Dear colleague,

The growth in the variance of a buried dopant marker measures the time average of the self-interstitial supersaturation around it. I derive this relation here from the rate equations of the dopant, so that you can see which width it requires and which premises it rests on, and then apply it to three successive anneals.

## Premises and conventions

Let $x$ be the depth and $t$ the time spent at the annealing temperature. Let $C_I$ be the concentration of free self-interstitials and $C_I^*$ its equilibrium value at that temperature; an asterisk marks equilibrium throughout. The supersaturation and its time average are

$$
S(t)=\frac{C_I(t)}{C_I^*},\qquad \bar S=\frac1t\int_0^t S(t')\,dt' . \tag{1}
$$

In this convention equilibrium corresponds to $S=1$. The premises are the following.

1. **Constant temperature.** Heating and cooling take no time, and nothing changes in the sample between anneals.
2. **Dilute marker.** The dopant atoms do not cluster, and they alter neither the Fermi level nor $C_I$. The host is homogeneous, and no field or stress gradient makes them drift.
3. **Interstitial mechanism.** A substitutional dopant atom is immobile. It becomes mobile by reacting with a self-interstitial, at a rate per atom proportional to $C_I$, which I write $g(t)=g^*S(t)$. The mobile species diffuses with a constant coefficient $D_m$ and returns to a substitutional site at a constant rate $r$, releasing an interstitial. There is no other route of migration.
4. **Uniform supersaturation.** $S$ does not depend on $x$ in the region that the dopant reaches. It may depend on time.
5. **Distant boundaries.** The crystal is treated as infinite, and the dopant concentrations and their gradients fall off faster than any power of $|x|$.
6. **Small mobile fraction.** $S$ stays below some bound $S_{\max}\ge1$, the number $\varepsilon=g^*S_{\max}/r$ is much less than one, and the fraction of the dopant that is mobile at the start does not exceed $\varepsilon$.

## Rate equations and moments

Call the substitutional and mobile concentrations $C_s(x,t)$ and $C_m(x,t)$. Premises 1 to 3, with Fick's law for the mobile species, give

$$
\frac{\partial C_s}{\partial t}=-gC_s+rC_m,\qquad
\frac{\partial C_m}{\partial t}=D_m\frac{\partial^2C_m}{\partial x^2}+gC_s-rC_m . \tag{2}
$$

The profile you record is the total concentration $C=C_s+C_m$. When the two equations are added, the reaction terms cancel:

$$
\frac{\partial C}{\partial t}=D_m\frac{\partial^2C_m}{\partial x^2}. \tag{3}
$$

Define the dose, the centroid, the variance and the mobile fraction by integrals over all $x$:

$$
Q=\int C\,dx,\qquad \bar x=\frac1Q\int xC\,dx,\qquad
\sigma^2=\frac1Q\int(x-\bar x)^2C\,dx,\qquad f=\frac1Q\int C_m\,dx .
$$

Multiply (3) by a polynomial $p(x)$ and integrate by parts twice:

$$
\frac{d}{dt}\int pC\,dx
=D_m\left[p\,\frac{\partial C_m}{\partial x}-\frac{dp}{dx}\,C_m\right]_{-\infty}^{\infty}
+D_m\int\frac{d^2p}{dx^2}\,C_m\,dx .
$$

The bracket vanishes by premise 5. The choice $p=1$ shows that the dose is constant, and $p=x$ then shows that the centroid stays in place. We may therefore take $p=(x-\bar x)^2$ as a fixed polynomial. Its second derivative is 2, so

$$
\frac{d\sigma^2}{dt}=2D_m f(t). \tag{4}
$$

The variance grows at a rate set by the fraction of the dopant that is mobile, whatever the shape of the profile.

## The mobile fraction

To find $f$, integrate the second of equations (2) over $x$ and divide by $Q$. The diffusion term integrates to zero by premise 5. Premise 4 lets us take $g$ outside the integral, and the substitutional fraction is $1-f$. Hence

$$
\frac{df}{dt}=g(t)\,(1-f)-rf . \tag{5}
$$

In equilibrium $g=g^*$ and $f$ is stationary, which gives $f^*=g^*/(g^*+r)$. I define the equilibrium diffusivity $D^*$ of the dopant by $d\sigma^2/dt=2D^*$ in this state. From (4),

$$
D^*=D_mf^*=\lambda^2g^*(1-f^*),\qquad \lambda^2=\frac{D_m}{r}. \tag{6}
$$

The second form follows from $rf^*=g^*(1-f^*)$. The length $\lambda$ is the migration length: one flight in the mobile state lasts $1/r$ on average, so its mean square displacement is $2D_m/r=2\lambda^2$.

For a general history $S(t)$ we need the time integral of $f$, and (5) supplies it without being solved. Integrating (5) from $0$ to $t$ and writing $\Delta f=f(t)-f(0)$, we have

$$
r\int_0^t f\,dt'=g^*\int_0^t S\,(1-f)\,dt'-\Delta f .
$$

Let $\sigma_i$ and $\sigma_f$ be the standard deviations before and after the anneal. Integrating (4) and inserting the last line gives

$$
\sigma_f^2-\sigma_i^2=2\lambda^2\left[g^*\int_0^t S\,(1-f)\,dt'-\Delta f\right]. \tag{7}
$$

Now split $1-f$ into $(1-f^*)+(f^*-f)$. By (1) and (6) the first part contributes $2D^*\bar St$, so that

$$
\sigma_f^2-\sigma_i^2=2D^*\bar S\,t+R,\qquad
R=2\lambda^2\left[g^*\int_0^t S\,(f^*-f)\,dt'-\Delta f\right]. \tag{8}
$$

## The remainder and the result

Premise 6 bounds $R$. At $f=0$ the right side of (5) is $g\ge0$. At $f=\varepsilon$ it is $g(1-\varepsilon)-g^*S_{\max}$, which is negative because $g\le g^*S_{\max}$. A mobile fraction that starts between $0$ and $\varepsilon$ therefore stays there. The value $f^*$ lies in the same interval, since $f^*<g^*/r\le\varepsilon$. It follows that $|f^*-f|\le\varepsilon$ and $|\Delta f|\le\varepsilon$.

Introduce the integrated launch rate

$$
N=\int_0^t g\,dt'=g^*\bar S\,t ,
$$

which for a vanishing mobile fraction is the mean number of flights per atom. The two inequalities give $|R|\le2\lambda^2\varepsilon(N+1)$. The leading term of (8) equals $2\lambda^2(1-f^*)N$ and is thus at least $2\lambda^2(1-\varepsilon)N$. Dividing one by the other,

$$
\frac{|R|}{2D^*\bar S\,t}\le\frac{\varepsilon}{1-\varepsilon}\left(1+\frac1N\right). \tag{9}
$$

You can evaluate this bound from the widths, because the bracket in (7) is at most $N+\varepsilon$, whence

$$
N\ge\frac{\sigma_f^2-\sigma_i^2}{2\lambda^2}-\varepsilon . \tag{10}
$$

The right side of (9) is small when $\varepsilon\ll1$ and $\varepsilon\ll N$. The second condition reads $rt\gg S_{\max}/\bar S$, so it asks for an anneal that is long compared with one flight by more than this ratio. In the limit of short flights, $r\to\infty$ at fixed $\lambda$ and $g^*$, the remainder vanishes and (8) becomes

$$
\boxed{\;\bar S=\frac{\sigma_f^2-\sigma_i^2}{2D^*t}\;} \tag{11}
$$

This is the relation to use. It holds under premises 1 to 6 for any initial shape and any history $S(t)$ that they allow, and at finite $r$ its relative error is bounded by (9).

## Which width to insert

The widths in (11) are the square roots of second central moments. To see how they differ from the width of a Gaussian matched to the peak, take the Fourier transform $\hat C(k,t)=\int Ce^{-ikx}dx$, and put $w=r\hat C_m$. With $C_s=C-C_m$, equation (3) and the second of equations (2) become

$$
\frac{\partial\hat C}{\partial t}=-k^2\lambda^2w,\qquad
\frac1r\frac{\partial w}{\partial t}=g\hat C-\left(1+k^2\lambda^2+\frac gr\right)w .
$$

In the limit of short flights the terms in $1/r$ drop out, leaving $w=g\hat C/(1+k^2\lambda^2)$. The first equation then integrates to

$$
\hat C(k,t)=\hat C(k,0)\exp\left(-\frac{Nk^2\lambda^2}{1+k^2\lambda^2}\right). \tag{12}
$$

The history enters through $N$ alone. Two histories with the same $\bar S$ thus leave the same profile, and no analysis of its shape can resolve $S(t)$ within one anneal.

The cumulants $\kappa_n$ of the profile are defined by $\ln(\hat C/Q)=\sum_{n\ge1}\kappa_n(-ik)^n/n!$, with $\kappa_2=\sigma^2$. The exponent in (12) expands as $-Nk^2\lambda^2+Nk^4\lambda^4-\dots$, so the anneal adds

$$
\Delta\kappa_2=2N\lambda^2,\qquad \Delta\kappa_4=24N\lambda^4 .
$$

The first of these reproduces (11), since $D^*=\lambda^2g^*$ in this limit. The second shows that an initially Gaussian marker, for which $\kappa_4=0$, does not stay Gaussian at finite $\lambda$. If we also let $\lambda\to0$ at fixed $D^*$, the exponent tends to $-k^2D^*\bar St$, which is the solution of Fick's law with the diffusivity $D^*S(t)$, and a Gaussian keeps its form.

For an initially Gaussian marker centred at $x=0$, inverting (12) gives the peak concentration

$$
C(0,t)=\frac Q\pi\int_0^\infty\exp\left(-\frac{k^2\sigma_i^2}{2}-\frac{Nk^2\lambda^2}{1+k^2\lambda^2}\right)dk . \tag{13}
$$

Replacing the denominator $1+k^2\lambda^2$ by one lowers the integrand and turns the right side into $Q/(\sqrt{2\pi}\,\sigma_f)$. The Gaussian with the same dose and peak height as your profile therefore has a width $\sigma_p=Q/[\sqrt{2\pi}\,C(0,t)]$ smaller than $\sigma_f$, and inserting it in (11) underestimates $\bar S$. Please compute the moments from the whole profile, tails included.

A fixed depth resolution needs no correction. Suppose that your instrument reports an atom at $x+\xi$, where the offset $\xi$ is independent of $x$ and has the same finite variance $\sigma_r^2$ in both measurements. Variances of independent quantities add, so each recorded variance is $\sigma^2+\sigma_r^2$, and $\sigma_r^2$ cancels in the numerator of (11).

## Successive anneals

Since (11) places no condition on the initial shape, the final profile of one anneal can serve as the initial profile of the next. Let anneal $j$ last a time $t_j$ and take the width from $\sigma_{j-1}$ to $\sigma_j$. The mean for that anneal, and the mean over $n$ anneals, are

$$
\bar S_j=\frac{\sigma_j^2-\sigma_{j-1}^2}{2D^*t_j},\qquad
\bar S_{\rm all}=\frac{\sigma_n^2-\sigma_0^2}{2D^*\sum_jt_j}=\frac{\sum_jt_j\bar S_j}{\sum_jt_j}. \tag{14}
$$

The last equality holds because the intermediate variances cancel in the sum. An error in $D^*$ multiplies all the $\bar S_j$ by one factor and leaves their ratios unchanged.

Let each width carry an independent standard uncertainty $\delta\sigma$. The derivatives of $\bar S_j$ with respect to $\sigma_j$ and $\sigma_{j-1}$ are $\sigma_j/(D^*t_j)$ and $-\sigma_{j-1}/(D^*t_j)$. First-order propagation of errors then gives

$$
\delta\bar S_j=\frac{\sqrt{\sigma_j^2+\sigma_{j-1}^2}}{D^*t_j}\,\delta\sigma . \tag{15}
$$

## Numerical illustration

Take a marker in a model semiconductor, annealed at 700 °C for 1 min, then for a further 5 min, and then for a further 30 min. For this temperature I assume an equilibrium diffusivity $D^*$ of 10⁻¹⁸ cm²/s, a migration length $\lambda$ of 5 nm and a return rate $r$ of 1000 s⁻¹, and I assume that $S$ stays below 20000. The results belong to this model. The widths are made-up readings, starting from 8.0 nm before the first anneal, each with an uncertainty of 0.2 nm. Equations (14) and (15) give the last two columns.

| Anneal $j$ | $t_j$ (min) | Elapsed time (min) | $\sigma_j$ (nm) | $\sigma_j^2-\sigma_{j-1}^2$ (nm²) | $\bar S_j$ | $\delta\bar S_j$ |
|---|---|---|---|---|---|---|
| 1 | 1 | 1 | 12.0 | 80 | 6670 | 480 |
| 2 | 5 | 6 | 20.0 | 256 | 4270 | 160 |
| 3 | 30 | 36 | 26.0 | 276 | 767 | 36 |

The mean supersaturation falls from each anneal to the next by more than the sum of the two uncertainties, and the first mean is 8.7 times the last. Over the whole 36 min the mean is 1420, and the first two anneals account for 55 % of the growth in variance. At $S=1$ the whole sequence would add 0.432 nm² to the variance and 0.027 nm to the width, which is less than the uncertainty of one reading.

The assumed parameters give, through (6), a rate $g^*$ of 4.0 × 10⁻⁶ s⁻¹, so that $\varepsilon$ is 8.0 × 10⁻⁵. The first anneal has the smallest growth in variance, corresponding to about 1.6 flights per atom, and hence the largest error bound. By (9) and (10) the relative error of (11) is at most 1.3 × 10⁻⁴, less than a hundredth of the relative uncertainty of any of the three means.

Finally, assume that the initial profile is Gaussian. After the first anneal, (13) gives a peak-matched width $\sigma_p$ of 10.7 nm, against the standard deviation of 12.0 nm. Inserting $\sigma_p$ in (11) would give you a mean supersaturation of 4200 in place of 6670, too low by 37 %.

The concentration per unit dose, $C/Q$, after the first anneal is plotted on a logarithmic axis, as obtained by inverting (12) with $\lambda$ = 5 nm and $N$ = 1.6 for an initial Gaussian of width 8.0 nm. Beside it are two Gaussians of the same dose, one with the same variance ($\sigma_1$ = 12.0 nm) and one with the same peak height ($\sigma_p$ = 10.7 nm). The peak-matched Gaussian follows the profile near the centre, but far from it the profile lies well above both curves, and these tails carry the variance that you would miss by using $\sigma_p$.

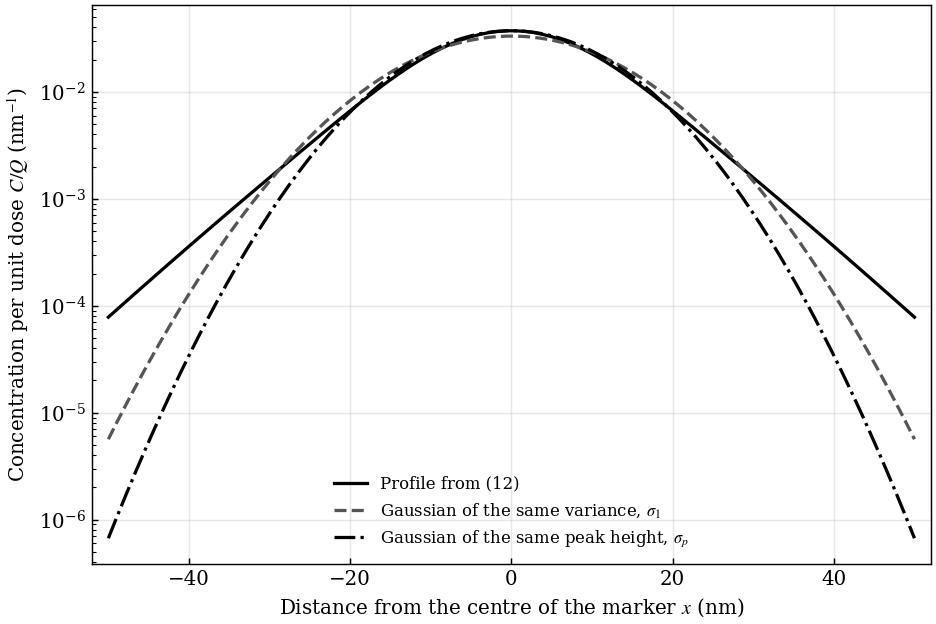

